MARGIN COMMENTS ON THE MEAN DENSITY OF THE CANONICAL SIGNED-DIGIT FORM

The statement under comment: Every integer has exactly one recoding with digits −1, 0, 1 and no two adjacent nonzero digits. No other string of these digits for the same integer has fewer nonzero digits. Over random n-bit constants the mean number of nonzero digits is n/3 + O(1), against n/2 in binary.

[1] On "random n-bit constant"

The constant x is drawn uniformly from 0, 1, ..., 2ⁿ − 1, with n ≥ 1. Its bits x_0, ..., x_(n−1) are then independent, and each is 0 or 1 with probability 1/2. Bits outside this range are 0. Position i has weight 2^i.

A signed-digit form of x is a finite string of digits e_i from {−1, 0, 1} with x = Σ e_i 2^i. Its weight is the number of its nonzero digits. The canonical form is one in which no two neighbouring digits are both nonzero.

Each bit is 1 in half of the constants, so the mean weight of the binary form is n/2.

[2] On "every integer has a canonical form"

Take x ≥ 0 and add x and 2x in binary. At position j the adder receives x_j, x_(j−1) and a carry c_j, with c_0 = 0. It delivers the sum bit s_j and the next carry:

s_j = x_j + x_(j−1) + c_j − 2c_(j+1).

The s_j are the bits of 3x. Define

d_(j−1) = s_j − x_j = x_(j−1) + c_j − 2c_(j+1), for j ≥ 1.

As a difference of two bits, each d is −1, 0 or 1. At position 0 the difference s_0 − x_0 is zero, because 2x is even. Hence Σ d_i 2^(i+1) = 3x − x = 2x, and Σ d_i 2^i = x.

It remains to show that neighbours are never both nonzero. Suppose d_(j−1) ≠ 0. Then d_(j−1) is odd, so x_(j−1) + c_j = 1. The adder at position j therefore carries exactly when x_j = 1, which means c_(j+1) = x_j. The next digit is

d_j = x_j + c_(j+1) − 2c_(j+2) = 2(x_j − c_(j+2)).

It is even and lies in {−1, 0, 1}, so it is 0.

For negative x, reverse the signs of all digits of the form of −x.

[3] On "exactly one"

Let d_0, d_1, ... be a canonical form of x. If x is even, d_0 must be even, so d_0 = 0. If x is odd, d_0 is nonzero and d_1 = 0, so x − d_0 is a multiple of 4. This fixes d_0 = 1 for x = 4y + 1 and d_0 = −1 for x = 4y − 1. The remaining digits are a canonical form of (x − d_0)/2, to which the same argument applies. All digits are thereby determined one after another.

Write w(x) for the weight of the canonical form. Appending 0 below the canonical form of y gives a canonical form of 2y. Appending the pair 0, ±1 gives one of 4y ± 1. By uniqueness,

w(2y) = w(y), w(4y + 1) = w(4y − 1) = w(y) + 1.

Reversing all signs gives w(−x) = w(x).

[4] On "fewest nonzero digits"

Claim: if x has a signed-digit form of length L and weight m, then w(x) ≤ m. The proof is by induction on L. For L = 0 the integer is 0 and both weights are 0.

Let L ≥ 1, and let e_0, e_1 be the two lowest digits, with e_1 = 0 if L = 1.

Case e_0 = 0. Then x = 2y, and y has a form of length L − 1 and weight m. So w(x) = w(y) ≤ m.

For e_0 = −1, reverse all signs, which changes neither weight. So let e_0 = 1, and let y be the integer formed by the digits from e_2 upwards.

Case e_1 = 0. Then x = 4y + 1, and y has a shorter form of weight m − 1. So w(x) = w(y) + 1 ≤ m.

Case e_1 = −1. Then x = 4y − 1, and y has a shorter form of weight m − 2. So w(x) = w(y) + 1 ≤ m − 1.

Case e_1 = 1. Then x = 4y + 3 = 4(y + 1) − 1, and y has a form of length L − 2 and weight m − 2. To add 1 to that form, turn the run of digits 1 at its low end, if there is one, into zeros, and raise the next digit from 0 to 1 or from −1 to 0. This increases the weight by at most 1 and the length by at most 1. So y + 1 has a form of length at most L − 1 and weight at most m − 1. By induction w(y + 1) ≤ m − 1, and w(x) = w(y + 1) + 1 ≤ m.

This proves the claim. The minimum may be shared: 3 = 2 + 1 = 4 − 1 has two forms of weight 2, and the second is the canonical one.

[5] On "one third"

Let q_i be the probability that d_i ≠ 0, for 0 ≤ i ≤ n − 1. By [2], d_i = x_i + c_(i+1) − 2c_(i+2), so d_i is nonzero exactly when x_i + c_(i+1) is odd.

At the lowest position c_1 = 0, so q_0 = 1/2.

For i ≥ 1 there are two possibilities. If d_(i−1) ≠ 0, then d_i = 0. If d_(i−1) = 0, then c_(i+1) = (x_(i−1) + c_i)/2, which depends on bits below position i alone.

The event d_(i−1) = 0 also depends on those lower bits alone, since it says that x_(i−1) + c_i is even. The bit x_i is independent of them, so x_i + c_(i+1) is then odd with probability 1/2. Therefore

q_i = (1 − q_(i−1))/2.

Subtracting 1/3 from both sides gives q_i − 1/3 = −(1/2)(q_(i−1) − 1/3). With q_0 − 1/3 = 1/6,

q_i = 1/3 + (1/6)(−1/2)^i.

The density 1/3 is the fixed point of the recursion. The deviation from it halves and changes sign at each position. The geometric sum gives

q_0 + ... + q_(n−1) = n/3 + (1/9)[1 − (−1/2)ⁿ].

[6] On "+ O(1)"

The canonical form can extend one place beyond the binary form. Since 3x < 2^(n+2), the bits s_j vanish for j > n + 1, and the last possible nonzero digit is d_n = s_(n+1). It equals 1 exactly when 3x ≥ 2^(n+1).

Modulo 3, 2^(n+1) is 2 for even n and 1 for odd n. The smallest such x is therefore (2^(n+1) + t)/3, with t = 1 for even n and t = 2 for odd n. The number of such x up to 2ⁿ − 1 is

2ⁿ − (2^(n+1) + t)/3 = (2ⁿ − t)/3.

The probability of a nonzero d_n is thus 1/3 − t/(3·2ⁿ). Adding it to the sum in [5] gives the mean weight

M_n = n/3 + 4/9 − r/2ⁿ, with r = 4/9 for even n and r = 5/9 for odd n.

For even n the terms in 1/2ⁿ are −1/9 − 3/9 = −4/9. For odd n they are +1/9 − 6/9 = −5/9. Since r/2ⁿ is positive and less than 4/9 for n ≥ 1, the difference M_n − n/3 lies between 0 and 4/9. This is the O(1).

The mean is below that of binary for every n ≥ 3, because n/3 + 4/9 < n/2 when n > 8/3.

The canonical mean M_n is compared here with the binary mean n/2 and with the leading term n/3, for constants of 1 to 16 bits. The points of M_n lie on the binary line at n = 1 and n = 2 and fall increasingly below it from n = 3 on. They stay slightly above the line n/3 and soon run parallel to it.

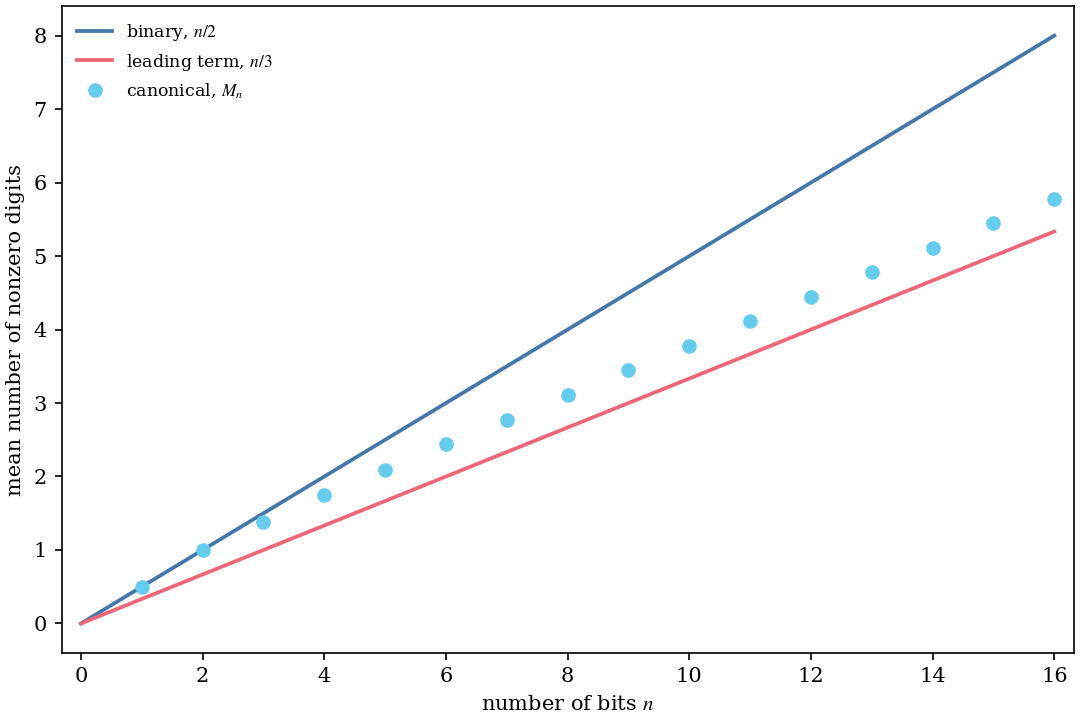

[7] On constants with a sign

Let x instead be uniform on −2^(n−1), ..., 2^(n−1) − 1, the range of n-bit two's complement. Let S be the sum of w over 0, ..., 2^(n−1) − 1, so that S = 2^(n−1) M_(n−1), with M_0 = 0. The negative constants have the weights of 1, ..., 2^(n−1). Their sum is S − w(0) + w(2^(n−1)) = S + 1. The mean is

(2S + 1)/2ⁿ = M_(n−1) + 1/2ⁿ = n/3 + 1/9 − (−1)ⁿ/(9·2ⁿ).

The leading term n/3 is unchanged, and the constant term becomes 1/9. All n-bit patterns remain equally likely, so the mean number of ones in the stored pattern is still n/2.

[8] On what the weight costs in a datapath

Premises: each constant multiplies its operand in a separate circuit, shifts are made by wiring, and the shifted copies are combined one after another by two-operand adders or subtractors. For x > 0 the leading nonzero digit, at position p, is positive, because the digits below it sum to at most 2^p − 1 in magnitude. The circuit starts from that copy and adds or subtracts the others. A form of weight m thus takes m − 1 adders or subtractors.

[9] Illustration: 16-bit constants of an eight-point cosine transform

The transform has the factors cos((2m + 1)kπ/16), with m and k from 0 to 7. For k = 0 the factor is 1. For the other k, (2m + 1)k is not a multiple of 8, so each factor is, up to sign, one of cos(kπ/16) with k = 1, ..., 7. Their 16-bit constants are the integers C_k nearest to 2^16 cos(kπ/16).

The weights follow from the bits of C_k and 3C_k by the rule in [2]:

k = 1: C = 64277, binary weight 10, canonical weight 6
k = 2: C = 60547, binary weight 8, canonical weight 6
k = 3: C = 54491, binary weight 10, canonical weight 8
k = 4: C = 46341, binary weight 7, canonical weight 7
k = 5: C = 36410, binary weight 8, canonical weight 6
k = 6: C = 25080, binary weight 8, canonical weight 4
k = 7: C = 12785, binary weight 8, canonical weight 5

For k = 6 the canonical form reads C = 2^15 − 2^13 + 2^9 − 2^3. For k = 4 the two weights are equal, so by [4] the binary form already has the fewest nonzero digits.

Over all 16-bit constants of [1], the mean canonical weight is M_16 = 5.778, against 8 in binary. For the seven cosine constants the means are 6.00 and 8.43. Under the premises of [8], one multiplier for each of the seven constants takes 35 adders or subtractors in total with canonical recoding and 52 adders with binary constants, a saving of 17.